**Student:** You gave me two readings and want two parameters back. What is the system?

**Lecturer:** A model electron in a spherical semiconductor core of radius $a$, enclosed by a thin barrier shell. It is in an s-wave, with the same effective mass $m$ inside and outside, assumed to be 0.1 electron masses. The reduced radial wave obeys $u(0)=0$ and

$$H=-\frac{\hbar^2}{2m}\frac{d^2}{dr^2}+\frac{\hbar^2\lambda}{2m}\,\delta(r-a),\qquad \lambda>0 .$$

It starts as $u=\sqrt{2/a}\,\sin(\pi r/a)$ inside and zero outside. $P(t)=|A(t)|^2$ is the probability of finding that initial state again. You want $a$ and $G=\lambda a$, given that $G\ge 2$.

The readings were made for this exercise and rounded as data are:

| Reading | Value | Standard error |
|---|---|---|
| Lifetime $\tau$, from the exponential stage $P\propto e^{-t/\tau}$ | 56.4 fs | 0.3 fs |
| $P$ at $t_3=$ 3000 fs | 6.7 × 10⁻¹³ | 2 × 10⁻¹⁴ |

Treat the errors as independent and $t_3$ as free of error.

**Student:** The second reading looks wrong. At $t_3$ the exponential gives about 7.93 × 10⁻²⁴.

**Lecturer:** Then the exponential has ended. The energies here start at zero, so $A(t)=\int_0^\infty\rho(E)e^{-iEt/\hbar}dE$. For a nonzero, square-integrable $A$ of this kind, the Paley–Wiener theorem demands

$$\int_{-\infty}^{\infty}\frac{|\ln|A(t)||}{1+t^2}\,dt<\infty .$$

If $P$ stayed below a decaying exponential at all late times, the integrand would be at least of order $1/t$ and the integral would diverge. That is Khalfin's theorem.

**Student:** It forbids something. It doesn't tell me what replaces it.

**Lecturer:** The threshold does. If $\rho\propto E^{l+1/2}$ there, its contribution to $A$ goes as $t^{-(l+3/2)}$, so $P\propto t^{-(2l+3)}$. For our s-wave we can get the coefficient too. Put $q=ka$, $T_0=2ma^2/\hbar$ and $s=t/T_0$, so that $Et/\hbar=q^2s$. Matching at the shell and normalising the continuum waves gives

$$A=\int_0^\infty w(q)\,e^{-iq^2s}\,dq,\qquad w=\frac{4\pi q^2\sin^2 q}{(\pi^2-q^2)^2\,(q^2+Gq\sin 2q+G^2\sin^2 q)} .$$

Near $q=0$, $w\to 4q^2/[\pi^3(1+G)^2]$. Since $\int_0^\infty q^2e^{-iq^2s}dq=\tfrac{\sqrt\pi}{4}(is)^{-3/2}$, the leading tail is

$$P_{\rm tail}=\frac{1}{\pi^5(1+G)^4}\left(\frac{T_0}{t}\right)^3 .$$

**Student:** And the exponential comes from the same integral?

**Lecturer:** Yes. Turn the path clockwise by 45° in the $q$ plane. The turned path carries the tail, and the poles crossed give exponentials. They satisfy $e^{2iq}=1-2iq/G$. Write the first as $q_1=\alpha-i\beta$. Its term in $A$ is $Ze^{-iq_1^2s}$, with

$$Z=\frac{4\pi^2q_1^2}{G(\pi^2-q_1^2)^2(1+G-2iq_1)} .$$

Squaring the modulus gives the decay rate: $1/\tau=\gamma/T_0$ with $\gamma=4\alpha\beta$. The modulus of the pole condition reads $4\alpha^2=G^2e^{4\beta}-(G-2\beta)^2$, so $\beta$ grows with $\alpha$ and the other poles decay faster.

**Student:** Both formulas contain both unknowns.

**Lecturer:** So remove $T_0=\gamma\tau$:

$$\kappa\equiv P(t_3)\left(\frac{t_3}{\tau}\right)^3=\frac{\gamma^3}{\pi^5(1+G)^4} .$$

The right side depends on $G$ alone. The data give $\kappa=$ 1.01 × 10⁻⁷.

**Student:** But $\gamma(G)$ hides inside a complex equation.

**Lecturer:** Use the phase as parameter. Set $2\alpha=2\pi-\theta$ with $0<\theta<\pi/2$. The pole condition becomes

$$M\equiv G-2\beta=\frac{2\alpha}{\tan\theta},\qquad Ge^{2\beta}\cos\theta=M .$$

Hence $Ge^G=Me^M/\cos\theta$, or $G=W(Me^M/\cos\theta)$ with $W$ the Lambert function. Each $\theta$ gives $G$, $\beta$ and $\kappa$. Matching $\kappa$ gives $\theta=$ 0.528, $\alpha=$ 2.88, $\beta=$ 0.0666 and

$G=$ 9.99.

Then $a=\sqrt{\hbar\tau\gamma/(2m)}=$ 5.002 nm.

**Student:** Couldn't another $G$ fit equally well?

**Lecturer:** Differentiate the pole condition: $dq_1/d\ln G=q_1/D$ with $D=1+G-2iq_1$. Taking the imaginary part of $q_1^2$,

$$\frac{d\ln\gamma}{d\ln G}=-\eta,\qquad \eta=\frac{2[\alpha^2+\beta^2-\beta(1+G)]}{\beta|D|^2} .$$

The modulus condition, with $0<2\beta<G$ and $\ln(1+x)\le x$, gives $\beta\le\alpha^2/G^2$. For $G\ge2$ this makes $\beta(1+G)\le\tfrac34\alpha^2$, so $\eta>0$. Thus $\kappa$ falls steadily as $G$ rises, and one value fits.

**Student:** Still, the tail reading is uncertain by 3.0 percent. Surely $G$ inherits that.

**Lecturer:** It inherits a fraction. From the formula for $\kappa$,

$$\frac{d\ln\kappa}{d\ln G}=-S,\qquad S=3\eta+\frac{4G}{1+G} .$$

Here $\eta=$ 1.50 and $S=$ 8.14. Since $\delta\ln\kappa=\delta P/P-3\,\delta\tau/\tau$,

$$\frac{\delta G}{G}=-\frac1S\left(\frac{\delta P}{P}-3\frac{\delta\tau}{\tau}\right) .$$

For the radius, $\delta a/a=\tfrac12(\delta\tau/\tau-\eta\,\delta G/G)$, which becomes

$$\frac{\delta a}{a}=\frac{1}{2S}\left(\frac{4G}{1+G}\frac{\delta\tau}{\tau}+\eta\frac{\delta P}{P}\right) .$$

Add the independent contributions in quadrature:

- $G=$ 9.99 ± 0.04
- $a=$ 5.002 ± 0.015 nm

**Student:** The radius also depends on your assumed mass.

**Lecturer:** It does, as $m^{-1/2}$: a mass 2 percent larger lowers $a$ by about 1 percent. $G$ doesn't move, because $\kappa$ contains no mass.

**Student:** One more objection. You treated $P(t_3)$ as pure tail, but the pole term is still there.

**Lecturer:** Its interference with the tail can change $P$ by a fraction of at most $2|Z|e^{-t_3/2\tau}/\sqrt{P}$, to first order in the pole term. That is 6.8 × 10⁻⁶, below the reading's relative error.

**Student:** When does the tail take over?

**Lecturer:** Let $x=t/\tau$ and equate the two probabilities: $|Z|^2e^{-x}=\kappa/x^3$. The late solution is $x=$ 25.8, or $t=$ 1460 fs.

Which of the two terms dominates at a given time? The plot shows the pole term $|Z|^2e^{-t/\tau}$ and the leading tail $\kappa(\tau/t)^3$, with $\tau=$ 56.4 fs and the fitted $G=$ 9.99 held fixed. The pole term is the larger one up to the marked crossover, but by $t_3$ it has dropped many orders of magnitude below the tail, which passes through the reading because $\kappa$ was taken from it.

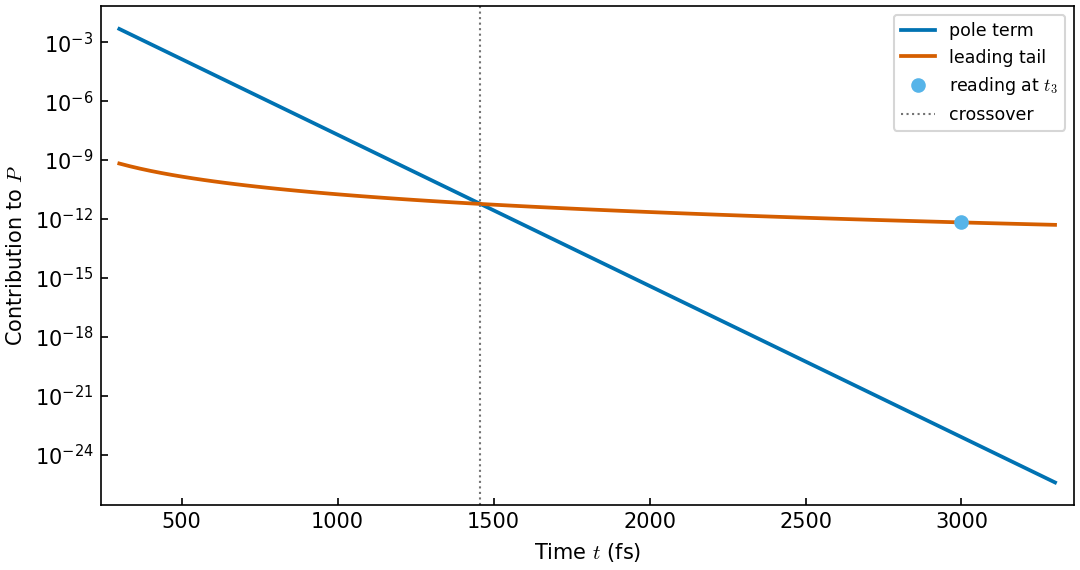

**Student:** I had expected $5\ln(E_r/\Gamma)$ lifetimes, with $E_r$ the resonance energy and $\Gamma=\hbar/\tau$.

**Lecturer:** That is the leading logarithm. For large $G$, $\alpha\to\pi$, $\beta G^2\to\pi^2$ and $|Z|\to1$. Then $E_r/\Gamma\to G^2/(4\pi)$ and $\kappa\to(\Gamma/E_r)^5/(16\pi)$, so

$$x\simeq5\ln\frac{E_r}{\Gamma}+3\ln x+\ln(16\pi) .$$

At our $G$ the first term is 11.9, less than half of the crossover value found above. The other logarithms matter.

**Student:** So what produced the readings?

**Lecturer:** The model with $\lambda a=$ 10 and $a=$ 5 nm. Both lie within one standard error of your results.